## Node spacing and node position in a piecewise-linear Kramers–Kronig transform

The Kramers–Kronig relation gives the real permittivity $\varepsilon_1$ at one photon energy as an integral over the absorption $\varepsilon_2$ at all energies. If $\varepsilon_2$ is sampled at nodes and joined by straight lines, the integral can be done analytically, and the only sizeable error comes from the lines. It depends on two settings: the node spacing $h$ and the fractional position $u$ of the chosen energy between its neighbouring nodes. The example is a model Lorentz oscillator, whose exact $\varepsilon_1$ is known.

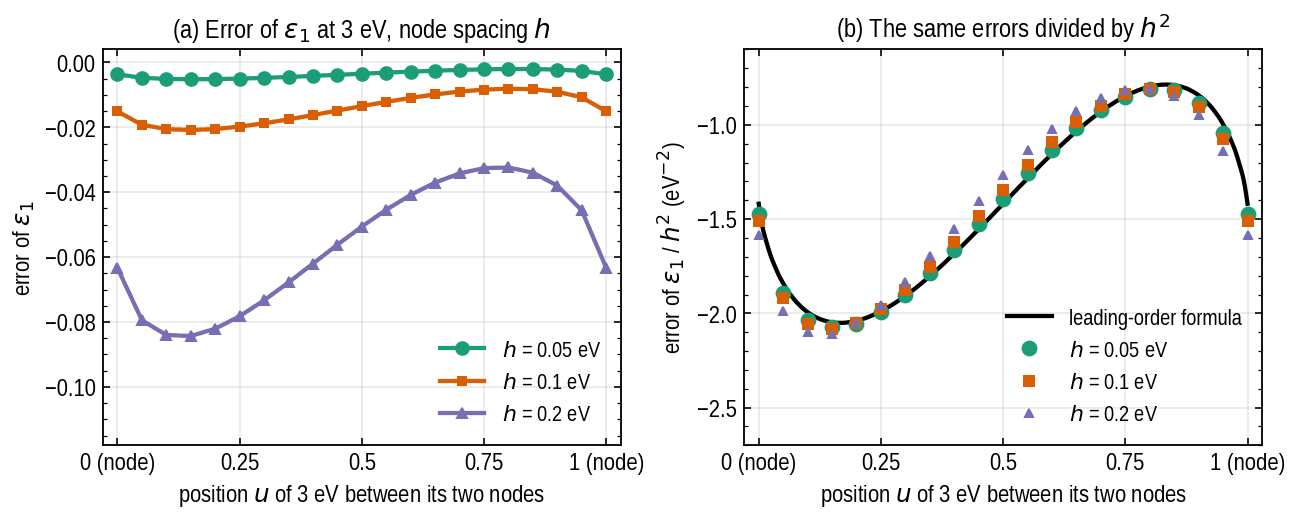

At fixed $u$ the error scales nearly as $h^2$, so the three sets in (b) almost coincide. It does not vanish at the nodes, where $\varepsilon_2$ is exact, because the integral also collects the interpolation errors elsewhere.

Refinement usually changes both settings. Adding a node midway in every interval halves $h$, but also moves an energy at $u=0.25$ or $0.75$ to $u=0.5$. In (a), the step from the triangle at $0.25$ to the square at $0.5$ reduces the error from about $-0.078$ to $-0.013$, a factor of six. Starting from the triangle at $0.75$, the gain falls well short of four. A convergence test at a single energy can therefore misjudge the order of the method.